# The Cooper pole of the ladder and the Thouless criterion

## The model and its ladder

**Student:** The claim is that an arbitrarily weak attraction makes the particle–particle ladder diverge at a nonzero temperature. But every extra rung costs a factor of the weak coupling. What are you assuming?

**Lecturer:** Four premises.

1. Spin-1/2 fermions fill a volume $\Omega$, taken to the thermodynamic limit, in a normal state at temperature $T$. Their energies $\xi_{\mathbf k}=\xi_{-\mathbf k}$ are independent of spin and measured from the chemical potential.
2. The density of states per spin and per volume is a constant $N_0$ in the shell $|\xi|<E_D$, where $E_D=\hbar\omega_D$ is the cutoff energy.
3. Opposite spins attract instantaneously, with constant strength $V>0$, when the incoming and outgoing states lie in the shell.
4. The two-particle vertex is the sum of the particle–particle ladder diagrams built from free propagators. Self-energies and other vertex diagrams are left out.

With $w_{\mathbf k}=1$ inside the shell and $0$ outside, the third premise reads

$$H_{\rm int}=-\frac{V}{\Omega}\sum_{\mathbf q}B^\dagger_{\mathbf q}B_{\mathbf q},\qquad B_{\mathbf q}=\sum_{\mathbf k}w_{\mathbf k}w_{\mathbf q-\mathbf k}\,c_{\mathbf q-\mathbf k\downarrow}c_{\mathbf k\uparrow}.$$

The dimensionless coupling is $\lambda=N_0V$. The free propagator is $G(\mathbf k,i\epsilon_n)=1/(i\epsilon_n-\xi_{\mathbf k})$, with fermionic Matsubara energies $\epsilon_n=(2n+1)\pi k_BT$. A pair carries total momentum $\hbar\mathbf q$ and bosonic Matsubara energy $\nu_m=2m\pi k_BT$.

**Student:** Then the ladder is an integral equation in the relative momentum and energy. How do you solve it?

**Lecturer:** Inside the shell a rung depends on neither, so the sums between successive rungs factorize. Each gives the pair propagator

$$\Pi(\mathbf q,i\nu_m)=\frac{k_BT}{\Omega}\sum_{\mathbf k,n}w_{\mathbf k}w_{\mathbf q-\mathbf k}\,G(\mathbf k,i\epsilon_n)\,G(\mathbf q-\mathbf k,i\nu_m-i\epsilon_n).\tag{1}$$

Normalize the T-matrix $\mathcal T$ so that its first term is the bare interaction $-V$. Each further rung brings a factor $-V$, a factor $\Pi$, and a minus sign from the expansion of the imaginary-time evolution operator. No closed fermion loop is formed. Hence $\mathcal T=-V-V^2\Pi-V^3\Pi^2-\dots$, which obeys

$$\mathcal T=-V+V\Pi\,\mathcal T,\qquad\text{so}\qquad \mathcal T=-\frac{V}{1-V\Pi}.\tag{2}$$

The expansion parameter is therefore $V\Pi$, and a small $V$ does not make it small if $\Pi$ is large.

## The pair propagator

**Student:** Everything hangs on the sign in that denominator. I want a check that does not use diagram rules.

**Lecturer:** The energy sum supplies one. Put $\mathbf q=0$, so that both lines have the same $\xi$, and split the product:

$$\frac{1}{(i\epsilon_n-\xi)(i\nu_m-i\epsilon_n-\xi)}=\frac{1}{i\nu_m-2\xi}\left[\frac{1}{i\epsilon_n-\xi}+\frac{1}{i\nu_m-i\epsilon_n-\xi}\right].$$

Combine $\epsilon_n$ with $-\epsilon_n$ in the first term. The partial-fraction series of the hyperbolic tangent gives

$$k_BT\sum_n\frac{1}{i\epsilon_n-\xi}=-k_BT\sum_{n\ge0}\frac{2\xi}{\epsilon_n^2+\xi^2}=-\frac12\tanh\frac{\xi}{2k_BT}.$$

The second term gives the same, because $\nu_m-\epsilon_n$ runs over the fermionic energies again, and a finite shift of the index does not change a symmetric sum whose terms tend to zero. Now use the constant density of states and continue $i\nu_m$ to a complex pair energy $z=\hbar\omega$. Writing $\Pi(z,T)$ for the function at $\mathbf q=0$,

$$\Pi(z,T)=N_0\int_{-E_D}^{E_D}d\xi\,\frac{\tanh(\xi/2k_BT)}{2\xi-z}=N_0\int_0^{E_D}d\xi\,\frac{4\xi\tanh(\xi/2k_BT)}{4\xi^2-z^2}.\tag{3}$$

The second form adds the contributions of $\xi$ and $-\xi$.

With the Fermi function $f$, the hyperbolic tangent equals $1-2f=(1-f)^2-f^2$. That is the probability that both states are empty minus the probability that both are filled. For your check, empty the band by setting $f=0$. Then $-\Pi$ is the sum of $1/(z-2\xi)$ over the states per volume, which is the free two-particle resolvent, and (2) becomes the Lippmann–Schwinger equation for the potential $-V$, with its proper sign.

## The logarithm and the critical temperature

**Student:** Fine. What makes $\Pi$ large?

**Lecturer:** Set $z=0$ and substitute $x=\xi/2k_BT$:

$$\Pi(0,T)=N_0J(X),\qquad J(X)=\int_0^X\frac{\tanh x}{x}\,dx,\qquad X=\frac{E_D}{2k_BT}.\tag{4}$$

The integrand is positive and approaches $1/x$ at large $x$. So $J$ rises strictly from zero to infinity as the temperature falls from infinity to zero. For every $\lambda>0$ there is thus one and only one temperature $T_c$ at which

$$V\,\Pi(0,T_c)=1.\tag{5}$$

**Student:** That proves existence. But a logarithm leaves the prefactor of $T_c$ open until you know the constant that goes with it.

**Lecturer:** Then we compute the constant. Integration by parts gives

$$J(X)=\tanh X\,\ln X-\int_0^X\ln x\;\mathrm{sech}^2x\,dx.$$

As $X\to\infty$, the last integral tends to $M'(0)$, where $M(s)=\int_0^\infty x^s\,\mathrm{sech}^2x\,dx$. Insert $\mathrm{sech}^2x=4\sum_{n\ge1}(-1)^{n-1}n\,e^{-2nx}$ and integrate term by term for $s>1$:

$$M(s)=2^{1-s}\,\Gamma(s+1)\,\eta(s).$$

Here $\Gamma$ is the gamma function and $\eta(s)=\sum_{n\ge1}(-1)^{n-1}n^{-s}$ is the Dirichlet eta function. Both sides are analytic for $\mathrm{Re}\,s>-1$, so the identity extends to $s=0$. With $\eta(0)=\tfrac12$, $\eta'(0)=\tfrac12\ln(\pi/2)$ and $\Gamma'(1)=-\gamma$, where $\gamma$ is Euler's constant,

$$M'(0)=-\ln2-\gamma+\ln\frac\pi2=-\ln\frac{4e^\gamma}{\pi}.$$

This fixes the limit of $J(X)-\ln X$. The derivative of that difference is $(\tanh X-1)/X$, and integrating it back from infinity yields

$$J(X)=\ln\frac{4e^\gamma X}{\pi}+\rho(X),\qquad \rho(X)=\int_X^\infty\frac{1-\tanh x}{x}\,dx.\tag{6}$$

**Student:** And you are about to throw $\rho$ away.

**Lecturer:** With a bound. Since $0<1-\tanh x<2e^{-2x}$, and $1/x\le1/X$ in the integral,

$$0<\rho(X)<\frac{e^{-2X}}{X}.\tag{7}$$

Add the premise $k_BT\ll E_D$ and drop $\rho$. The static T-matrix at zero pair momentum becomes

$$\mathcal T(0,T)=-\frac{V}{1-N_0V\ln\dfrac{2e^\gamma\hbar\omega_D}{\pi k_BT}},\tag{8}$$

and it diverges at

$$k_BT_c=\frac{2e^\gamma}{\pi}\,\hbar\omega_D\,e^{-1/N_0V}.\tag{9}$$

The prefactor $2e^\gamma/\pi$ equals 1.134. For $\lambda\ll1$, equation (9) gives $k_BT_c\ll E_D$, consistent with the added premise. Keeping $\rho$ would multiply its right side by $e^{\rho}$, evaluated at $T_c$.

Use (9) to eliminate $1/\lambda$ from (8). The denominator is then $\lambda\ln(T/T_c)$, so

$$\mathcal T(0,T)=-\frac{1}{N_0\ln(T/T_c)}.\tag{10}$$

This answers your first objection. Each rung costs a factor $\lambda$ but gains a logarithm, and at $T_c$ their product is one.

**Student:** You chose zero pair momentum and zero pair energy. Couldn't another term of the ladder diverge first, at a higher temperature?

**Lecturer:** Apply the Cauchy–Schwarz inequality to the sum over $\mathbf k$ and $n$ in (1). The two factors $wG$ run over the same set of values in a different order, so they have the same norm:

$$|\Pi(\mathbf q,i\nu_m)|\le\frac{k_BT}{\Omega}\sum_{\mathbf k,n}w_{\mathbf k}\,|G(\mathbf k,i\epsilon_n)|^2=\Pi(0,T).$$

The last equality uses $G(-\mathbf k,-i\epsilon_n)=G(\mathbf k,i\epsilon_n)^*$, which follows from $\xi_{-\mathbf k}=\xi_{\mathbf k}$. Above $T_c$ we have $V\Pi(0,T)<1$, so the ladder converges for every $\mathbf q$ and every $\nu_m$.

## Why the divergence is an instability

**Student:** A geometric series that stops converging might just be a bad expansion. Below $T_c$, equation (10) is finite again. Why should the system care?

**Lecturer:** We can get the same denominator from the dynamics, without a series. Give the normal state a small pair amplitude $b_{\mathbf k}=\langle c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}\rangle$ in the shell. The Heisenberg equation involves the commutator

$$[c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow},\,c^\dagger_{\mathbf k\uparrow}c^\dagger_{-\mathbf k\downarrow}]=1-n_{\mathbf k\uparrow}-n_{-\mathbf k\downarrow},$$

where the $n$ are number operators. Factorize the interaction term in the pair channel and omit self-energy shifts, as in the fourth premise. To first order in $b$ the occupations keep their equilibrium values, so

$$i\hbar\,\frac{db_{\mathbf k}}{dt}=2\xi_{\mathbf k}b_{\mathbf k}-[1-2f(\xi_{\mathbf k})]\,\Delta,\qquad\Delta=\frac V\Omega\sum_{\mathbf k}w_{\mathbf k}b_{\mathbf k}.$$

A mode proportional to $e^{-izt/\hbar}$ has $b_{\mathbf k}=\Delta\,(1-2f)/(2\xi_{\mathbf k}-z)$. Inserting this in the definition of $\Delta$ and comparing with (3) gives

$$[1-V\Pi(z,T)]\,\Delta=0.\tag{11}$$

The poles of the T-matrix are therefore the collective pair modes of the normal state. A pole with $\mathrm{Im}\,z>0$ is a disturbance that grows exponentially. By the Lehmann representation, the response functions of an equilibrium state are analytic in the upper half plane, so such a pole rules out the assumed normal state as the equilibrium.

**Student:** Then you must search the whole upper half plane. You have looked at the single point $z=0$.

**Lecturer:** That point decides the search. Take the imaginary part of the second form of (3):

$$\mathrm{Im}\,\Pi(z,T)=N_0\,\mathrm{Im}(z^2)\int_0^{E_D}d\xi\,\frac{4\xi\tanh(\xi/2k_BT)}{|4\xi^2-z^2|^2}.$$

The integral is positive. A pole needs the real value $\Pi=1/V$, so it needs $\mathrm{Im}(z^2)=2\,\mathrm{Re}\,z\;\mathrm{Im}\,z=0$. In the upper half plane this forces $z=iy$ with $y>0$. There

$$\Pi(iy,T)=N_0\int_0^{E_D}d\xi\,\frac{4\xi\tanh(\xi/2k_BT)}{4\xi^2+y^2},\tag{12}$$

which falls strictly and continuously from $\Pi(0,T)$ to zero as $y$ increases. So there is one pole in the upper half plane if $V\Pi(0,T)>1$, and none otherwise. Since (3) is even in $z$, that pole has a partner at $-iy$.

This proves the **Thouless criterion** under our premises: *the normal state becomes unstable to pairing at the temperature where the static ladder at zero pair momentum diverges.* Below $T_c$ the pair amplitude grows as $e^{yt/\hbar}$. The finite value of (10) there means that the pole has moved from the origin up the imaginary axis. At $T_c$ itself, (11) with $z=0$ is the linearized Bardeen–Cooper–Schrieffer gap equation, so the two give the same critical temperature.

**Student:** Does the growth rate start from zero, or does it jump?

**Lecturer:** Subtract (12) from its value at $y=0$:

$$\Pi(0,T)-\Pi(iy,T)=N_0\int_0^{E_D}d\xi\,\frac{\tanh(\xi/2k_BT)}{\xi}\,\frac{y^2}{4\xi^2+y^2}.$$

Substitute $\xi=yu/2$ and let $y\to0$. The first factor tends to $1/2k_BT$, and the rest integrates to $(y/2)\int_0^\infty du/(1+u^2)=\pi y/4$. To first order in $y$, the difference is $N_0\pi y/8k_BT$. At the pole, $\Pi(iy,T)=1/V=\Pi(0,T_c)$, so the same difference is $N_0\ln(T_c/T)$. To first order in $T_c-T$,

$$y=\frac8\pi\,k_B(T_c-T).\tag{13}$$

The growth rate $y/\hbar$ starts from zero, linearly.

## Zero temperature and the one-pair problem

**Student:** Where does the pole end up at $T=0$?

**Lecturer:** The hyperbolic tangent becomes the sign of $\xi$, and the integral (12) is elementary:

$$\Pi(iy,0)=\frac{N_0}{2}\ln\left(1+\frac{4E_D^2}{y^2}\right).$$

Setting this equal to $1/V$ gives $1+4E_D^2/y^2=e^{2/\lambda}$. The poles are at $z=\pm iy_0$, with

$$y_0=\frac{2E_D}{\sqrt{e^{2/\lambda}-1}}.\tag{14}$$

To leading order in $e^{-2/\lambda}$, their frequencies are

$$\omega=\pm\,2i\,\omega_D\,e^{-1/N_0V}.\tag{15}$$

Divide the weak-coupling form of $y_0$ by (9). Both the cutoff and the coupling cancel, leaving $y_0/k_BT_c=\pi e^{-\gamma}$, which is 1.764.

**Student:** Now I object. Cooper's problem of one pair above a Fermi sea has the same interaction. It gives a real bound state with $e^{-2/\lambda}$, and you have an imaginary energy with $e^{-1/\lambda}$. One of them must be wrong.

**Lecturer:** They solve different equations. At $T=0$, split the first form of (3) into its parts above and below the Fermi level, $\Pi=\Pi_{\rm pp}+\Pi_{\rm hh}$:

$$\Pi_{\rm pp}=N_0\int_0^{E_D}\frac{d\xi}{2\xi-z}=\frac{N_0}{2}\ln\left(1-\frac{2E_D}{z}\right),$$

$$\Pi_{\rm hh}=N_0\int_0^{E_D}\frac{d\xi}{2\xi+z}=\frac{N_0}{2}\ln\left(1+\frac{2E_D}{z}\right).$$

The logarithms are on the principal branch. The first part propagates two particles, with the weight $(1-f)^2$. The second propagates two holes, with the weight $f^2$.

In the one-pair problem the sea is frozen, and the two added particles are confined to $0<\xi<E_D$. Their Schrödinger equation, for amplitudes $a_{\mathbf k}$ and energy $E$ measured from twice the Fermi energy, is

$$(2\xi_{\mathbf k}-E)\,a_{\mathbf k}=\frac V\Omega\sum_{0<\xi_{\mathbf k'}<E_D}a_{\mathbf k'}.$$

Divide by $2\xi_{\mathbf k}-E$ and sum over $\mathbf k$ to get $1=V\Pi_{\rm pp}(E)$. The hole part is absent. With $E=-E_b$, the condition reads $1+2E_D/E_b=e^{2/\lambda}$, so

$$E_b=\frac{2E_D}{e^{2/\lambda}-1}\simeq2\hbar\omega_D\,e^{-2/N_0V},\tag{16}$$

where the last form holds for $\lambda\ll1$.

**Student:** So the holes account for both differences?

**Lecturer:** Yes. For $|z|\ll E_D$, each part has the real part $(N_0/2)\ln(2E_D/|z|)$ to leading order. With one part, the logarithm must reach $2/\lambda$. With both, it need reach just $1/\lambda$, and that halves the exponent.

Also, $\Pi_{\rm hh}$ has a branch cut on $-2E_D<z<0$, the continuum of hole pairs. At weak coupling the energy $-E_b$ lies on that cut, where $\Pi$ has a nonzero imaginary part and cannot equal $1/V$. On the imaginary axis the two parts are complex conjugates, so their sum is real and the pole condition can be met.

Comparing (14) with (16) gives, at any coupling,

$$y_0^2=2E_D\,E_b.\tag{17}$$

The instability energy is the geometric mean of the one-pair binding energy and $2\hbar\omega_D$.

## A numerical illustration

**Student:** Show me how far apart these scales are for a metal with a critical temperature below one kelvin.

**Lecturer:** Take a model metal with an assumed $T_c$ of 0.85 K and an assumed cutoff $\hbar\omega_D/k_B$ of 300 K, so that $E_D$ is 25.9 meV. All the results below belong to this model.

At $T_c$ the parameter $X$ is 176, and (7) bounds $\rho$ by 3.0 × 10⁻¹⁵⁶. We may therefore invert (9):

$$\lambda=\left[\ln\frac{2e^\gamma\hbar\omega_D}{\pi k_BT_c}\right]^{-1}.$$

This gives a coupling of 0.167.

On the stable side, take $T/T_c$ equal to 1.01. By (10), the ladder multiplies the bare attraction by $1/[\lambda\ln(T/T_c)]$, which is 602.

On the unstable side, take $T/T_c$ equal to 0.99. The linear law (13) puts the pole at a height $y$ of 0.001865 meV, and a numerical solution of $V\Pi(iy,T)=1$ with the full integral (12) gives 0.001862 meV. The corresponding growth time $\hbar/y$ is 353 ps.

At $T=0$, equation (14) gives a $y_0$ of 0.129 meV and a growth time $\hbar/y_0$ of 5.09 ps. The one-pair binding energy (16) is 3.23 × 10⁻⁴ meV, smaller than $y_0$ by a factor of 400.

**Student:** So estimating the critical temperature from the binding energy of one pair would have failed.

**Lecturer:** In this model $E_b/k_B$ is 0.00375 K, lower than $T_c$ by a factor of 227. The pole of the full ladder, with particle pairs and hole pairs together, gives a $y_0/k_B$ of 1.50 K, which is 1.764 times $T_c$.

How does the pole get from the origin at $T_c$ to this height at $T=0$? The figure shows the solution $y$ of $V\Pi(iy,T)=1$ against temperature for the model metal, with $\lambda$ fixed at 0.167 and $E_D$ at 25.9 meV. As the temperature falls, the pole first rises along the linear law (13), then bends below it and levels off at $y_0$, while the one-pair binding energy $E_b$ can hardly be told from zero on this scale.

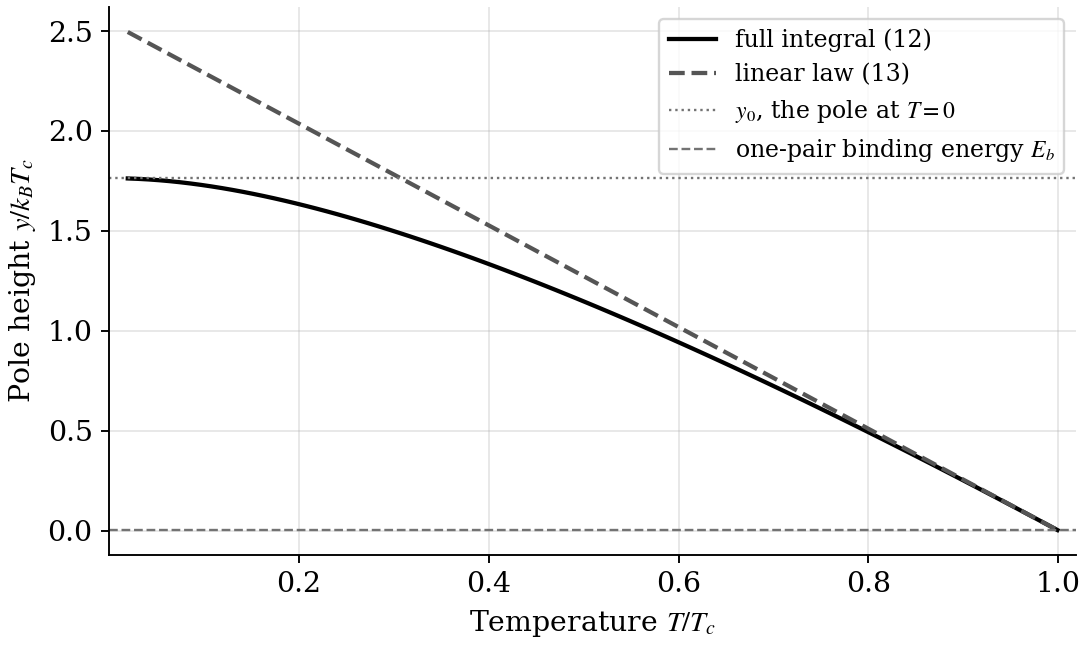

